# Parabolic layer under limited removal: the steady cycle

## Statement

A cycle has two separate steps. Modification turns part of a solid into a layer that grows by diffusion through itself. Removal then takes away at most a fixed thickness $r>0$ of this layer and leaves the unmodified solid untouched.

**Conventions.** Every thickness is an equivalent thickness of the unmodified solid: a layer of thickness $x$ contains the atoms that a depth $x$ of the solid held before modification. Cycle $n=1,2,\dots$ starts with the residue $x_{n-1}\ge 0$, reaches the peak thickness $y_n$ at the end of modification, and ends with the residue $x_n$. The parabolic constant $B>0$ is defined by $d(x^2)/dt=B$, the modification time is $t_1>0$, and $b=Bt_1$.

**Result.** The cycle obeys

$$y_n=\sqrt{x_{n-1}^2+b},\qquad x_n=\max(y_n-r,\,0).$$

From any initial residue the removal per cycle tends to $\min(r,\sqrt b)$. If $b>r^2$, the peak and the residue tend to

$$Y=\frac{r^2+b}{2r},\qquad X=Y-r=\frac{b-r^2}{2r},$$

and near this state each cycle multiplies the deviation by

$$\lambda=\frac{b-r^2}{b+r^2}.$$

If $b\le r^2$, the residue tends to zero and the peak to $\sqrt b$.

The problems below prove this in order and apply it to silicon modified by Cl$_2$ and etched by Ar ions for a limited time.

## Problem 1. Growth on a residue

Chlorine diffuses through a modified layer on silicon. Its mobile concentration is $c_0$ at the outer surface and zero at the inner interface, where it reacts. The diffusivity $D$ is constant, the flux is uniform across the layer, and chlorine stored in the mobile profile is left out of the balance. The layer has the physical thickness $\kappa x$ with constant $\kappa$. The reaction takes up $\nu$ chlorine atoms per silicon atom, and silicon holds $n_{\mathrm s}$ atoms per volume. Find $B$ and the peak thickness reached from a residue $x_{n-1}$.

### Solution

**Answer.** $B=2Dc_0/(\kappa\nu n_{\mathrm s})$ and $y_n=\sqrt{x_{n-1}^2+Bt_1}$.

**Proof.** Fick's law gives the flux $Dc_0/(\kappa x)$ through the layer. The reaction consumes chlorine at the rate $\nu n_{\mathrm s}\,dx/dt$ per area. Equating the two,

$$\nu n_{\mathrm s}\frac{dx}{dt}=\frac{Dc_0}{\kappa x}
\quad\Longrightarrow\quad
\frac{d(x^2)}{dt}=2x\frac{dx}{dt}=\frac{2Dc_0}{\kappa\nu n_{\mathrm s}}=B.$$

Integration over $t_1$ adds $Bt_1$ to the square of the thickness, whatever the residue was. For a bare surface the law is taken in the form $d(x^2)/dt=B$, which is regular at $x=0$.

The silicon consumed in the step is

$$y_n-x_{n-1}=\frac{b}{y_n+x_{n-1}}.$$

It decreases as the residue grows: a thicker residue slows the supply of chlorine to the interface.

## Problem 2. The steady states

Find every residue that a complete cycle reproduces, and the removal that belongs to it.

### Solution

**Answer.** There is one steady state for each pair $(b,r)$. It has the residue $X=(b-r^2)/(2r)$ if $b>r^2$ and no residue if $b\le r^2$. The removal is $\min(r,\sqrt b)$.

**Proof.** A steady residue $x$ satisfies $x=\max(\sqrt{x^2+b}-r,\,0)$.

*Case $x>0$.* Then $x+r=\sqrt{x^2+b}$. Both sides are positive, so squaring loses nothing:

$$x^2+2rx+r^2=x^2+b\quad\Longrightarrow\quad x=\frac{b-r^2}{2r}.$$

This is positive if and only if $b>r^2$. The peak is $Y=X+r=(b+r^2)/(2r)$, and the removal is $r$, which is less than $\sqrt b$.

*Case $x=0$.* The peak is $\sqrt b$, and the cycle clears it if and only if $\sqrt b\le r$. The removal is then $\sqrt b$.

The two conditions exclude each other and cover all values of $b$ and $r$.

## Problem 3. Approach when removal can clear a fresh layer

Let $b\le r^2$ and let the initial residue be $x_0>0$. Show that the residue tends to zero, and bound the number of cycles needed when $b<r^2$.

### Solution

**Answer.** For $b<r^2$ the residue is gone after at most $\lceil x_0/(r-\sqrt b)\rceil$ cycles. For $b=r^2$ it tends to zero, and $x_n/x_{n-1}^2$ tends to $1/(2r)$.

**Proof.** Let $b<r^2$. Since $\sqrt{x^2+b}\le x+\sqrt b$, a cycle that leaves a residue lowers it by

$$x_{n-1}-x_n=r-\left(\sqrt{x_{n-1}^2+b}-x_{n-1}\right)\ge r-\sqrt b>0.$$

A fixed minimum decrease exhausts $x_0$ within the stated number of cycles. Afterwards each cycle grows $\sqrt b<r$ and removes all of it.

Let $b=r^2$. Then

$$x_n=\sqrt{x_{n-1}^2+r^2}-r=\frac{x_{n-1}^2}{\sqrt{x_{n-1}^2+r^2}+r}.$$

The ratio $x_n/x_{n-1}$ is below 1 and increases with $x_{n-1}$. The residues therefore fall, and no later ratio exceeds the first one. Hence $x_n\to0$, and the denominator tends to $2r$. Each peak is at least $r$, so the removal is $r=\sqrt b$ in every cycle.

## Problem 4. Approach when a residue remains

Let $b>r^2$. Prove convergence to $X$ from any $x_0\ge0$ and find the local factor. For a bare start, bound the deviation after $n$ cycles.

### Solution

**Answer.** The residue approaches $X$ from one side, with the limiting factor $\lambda=X/Y=(b-r^2)/(b+r^2)$. From $x_0=0$,

$$0\le X-x_n\le X\lambda^n.$$

**Proof.** Every peak satisfies $y_n\ge\sqrt b>r$, so $x_n=y_n-r$ in every cycle. Since also $X=Y-r$, the deviations of residue and peak are equal. With $y_n^2=x_{n-1}^2+b$ and $Y^2=X^2+b$,

$$x_n-X=y_n-Y=\frac{y_n^2-Y^2}{y_n+Y}=q_n\,(x_{n-1}-X),\qquad q_n=\frac{x_{n-1}+X}{y_n+Y}.$$

Because $x_{n-1}<y_n$ and $0<X<Y$, we have $0<q_n<1$. The deviation keeps its sign and shrinks, so no residue exceeds $M=\max(x_0,X)$.

The function $\varphi(x)=x/\sqrt{x^2+b}$ increases with $x$. Hence $x_{n-1}\le\varphi(M)\,y_n$ and $X\le\varphi(M)\,Y$. Adding these gives $q_n\le\varphi(M)<1$, a bound that is the same for all cycles. Therefore

$$|x_n-X|\le\varphi(M)^n\,|x_0-X|\to0.$$

For $x_0=0$ we have $M=X$ and $\varphi(X)=X/Y=\lambda$, which is the stated bound. As $x_{n-1}\to X$ and $y_n\to Y$, the factor $q_n$ tends to $2X/(2Y)=\lambda$.

The derivative of the peak map $y\mapsto\sqrt{(y-r)^2+b}$ at $Y$ gives the same value, $(Y-r)/Y=\lambda$.

## Problem 5. Removal and consumption

Let $b>r^2$ and $x_0=0$. Compare the silicon removed in $N$ cycles with the silicon consumed by modification.

### Solution

**Answer.** The removed thickness is $Nr$. The consumed thickness, which is the depth of the inner interface below the original surface, is $Nr+x_N$.

**Proof.** Each peak exceeds $r$, so each cycle removes $r$, starting with the first. Summing the consumption,

$$\sum_{n=1}^{N}(y_n-x_{n-1})=\sum_{n=1}^{N}(r+x_n-x_{n-1})=Nr+x_N.$$

By Problem 4 the residue rises towards $X$. By Problem 1 the consumption per cycle therefore falls from $\sqrt b$ towards $r$. A constant removal per cycle thus does not show that the layer is steady.

## Problem 6. Cl$_2$ and time-limited Ar ions on silicon

A model silicon surface starts bare. It is exposed to Cl$_2$ for $t_1=$ 5 s per cycle, with an assumed parabolic constant $B=$ 0.2 nm²/s. Ar ions then act for $t_2=$ 10 s. They remove modified layer at an assumed constant rate $v=$ 0.05 nm/s, in equivalent silicon thickness, until the time ends or the layer is gone. No chlorine is supplied during this step, and the ions do not remove unmodified silicon.

(a) Find the steady cycle and a number of cycles that brings the residue within a fraction 0.02 of its limit.
(b) Find the effect of doubling $t_1$.
(c) From the steady state of (a), the ion step is lengthened to 24 s. Find the removal in the following cycles.

### Solution

**Answer.** (a) The removal is 0.500 nm per cycle, the peak tends to 1.25 nm, and 8 cycles suffice. (b) The removal is unchanged, and the peak limit rises to 2.25 nm. (c) The removal settles at 1 nm per cycle from the third cycle on.

**(a)** The ion step removes at most $r=vt_2=$ 0.500 nm. Modification adds $b=Bt_1=$ 1 nm² to the square of the thickness. Here $b>r^2$, so a residue remains:

- limiting peak $Y=$ 1.25 nm
- limiting residue $X=$ 0.750 nm
- local factor $\lambda=$ 0.600

By Problem 4 the relative deviation from $X$ is at most $\lambda^n$. The number of cycles $n=\lceil\ln(\text{fraction})/\ln\lambda\rceil=$ 8 is therefore sufficient. The cycle map gives, in nm:

| Cycle $n$ | Peak $y_n$ | Consumed $y_n-x_{n-1}$ | Removed | Residue $x_n$ |
|---|---|---|---|---|
| 1 | 1 | 1 | 0.500 | 0.500 |
| 2 | 1.12 | 0.618 | 0.500 | 0.618 |
| 3 | 1.18 | 0.558 | 0.500 | 0.676 |
| 4 | 1.21 | 0.531 | 0.500 | 0.707 |
| 8 | 1.24 | 0.504 | 0.500 | 0.745 |

After 8 cycles 4 nm of silicon has been removed, and the inner interface lies 4.74 nm below the original surface. Clearing the remaining layer takes a further 14.9 s of ion exposure.

**(b)** Doubling $t_1$ doubles $b$. The condition $b>r^2$ still holds, so the removal stays at $r$. The peak limit becomes 2.25 nm and the local factor 0.778. The added chlorine exposure thickens the stored layer and slows the approach to the steady state.

**(c)** The longer ion step can remove 1.20 nm, which exceeds $\sqrt b=$ 1 nm. By Problem 3 the residue disappears in a finite number of cycles. Starting from $X$:

- The first cycle peaks at 1.25 nm, removes 1.20 nm and leaves 0.0500 nm.
- The second peaks at 1.001 nm, and the ions remove all of it.
- From the third cycle on, each cycle grows and removes $\sqrt b=$ 1 nm.

The steady removal stops increasing with ion time at $t_2=\sqrt b/v=$ 20 s. These values belong to the model with the assumed $B$ and $v$.

The case distinction of Problem 2, $b>r^2$ or $b\le r^2$, is plotted here as the steady peak, removal and residue against the ion time $t_2$, with $B=$ 0.2 nm²/s, $t_1=$ 5 s and $v=$ 0.05 nm/s held fixed. Up to $t_2=\sqrt b/v$ the removal rises in proportion to $t_2$, while the peak and the residue fall. Beyond it the residue is zero, and the peak and the removal coincide at $\sqrt b=$ 1 nm.

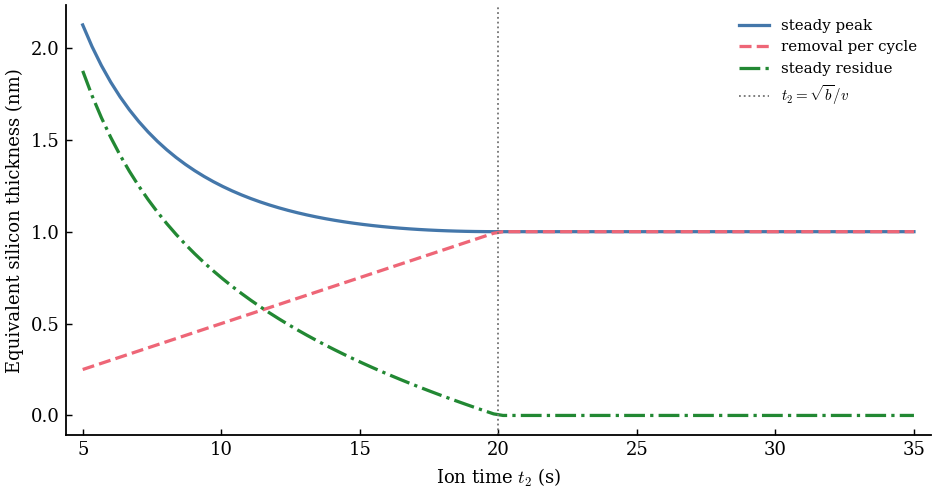

